# Does the wider hump mean a flatter barrier?

No. You compared the widths of the two humps above the dashed line, and that width mixes the curvature with the height of the peak. To extract the curvature, measure each hump from its own top.

Both curves are high-level energies on a two-coordinate model surface (not fitted to a molecule), evaluated along steepest-descent paths of two cheaper surfaces.

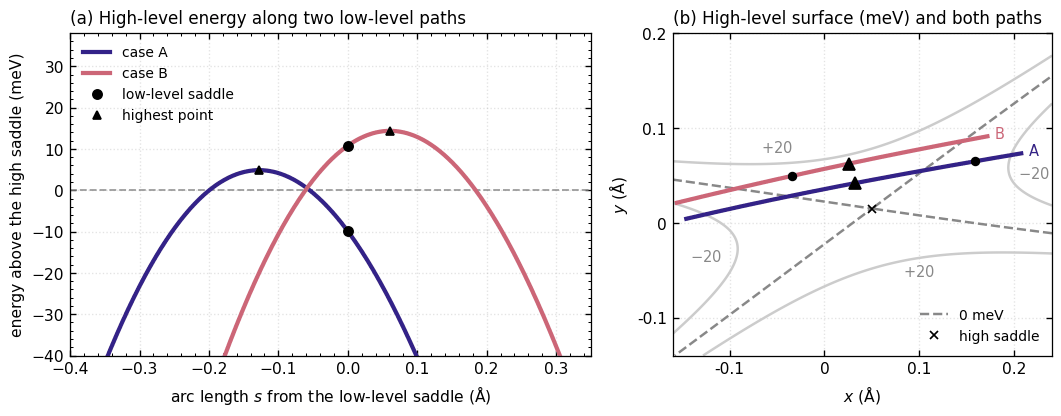

Near its top, each curve in panel (a) is roughly a parabola. If it has fallen by $D$ at half-width $w$, its curvature is

$$\kappa \approx -\frac{2D}{w^2}.$$

Use the bottom edge of the panel, at −40 meV, where the arms are steep and easy to read. The salmon curve meets it near −0.18 and 0.30 Å, so $w \approx 0.24$ Å. Its top is near 14 meV, so $D \approx 54$ meV:

$$\kappa_B \approx -\frac{2(0.054)}{0.24^2} \approx -1.9\ \text{eV/Å}^2.$$

Now do the same for the blue curve, starting from its own triangle. You should land within about 10% of this value. The barrier is about equally sharp along both paths, and B's hump is wider at the dashed line mainly because its top is higher.

Panel (b) shows where that extra height comes from. Compare how far each triangle lies from the cross. The two are displaced in similar directions, up the stiff side of the valley, and the path that passes farther from the high-level saddle has the higher maximum.

One caution if you want to use $\kappa$: it belongs to the high-level surface, even though the path doesn't. In case A, the cheap surface's own curvature along the path at its saddle is −2.76 eV/Å². Compare that with your blue result: the low-level path has led you over a distinctly blunter high-level barrier than the low-level Hessian would suggest.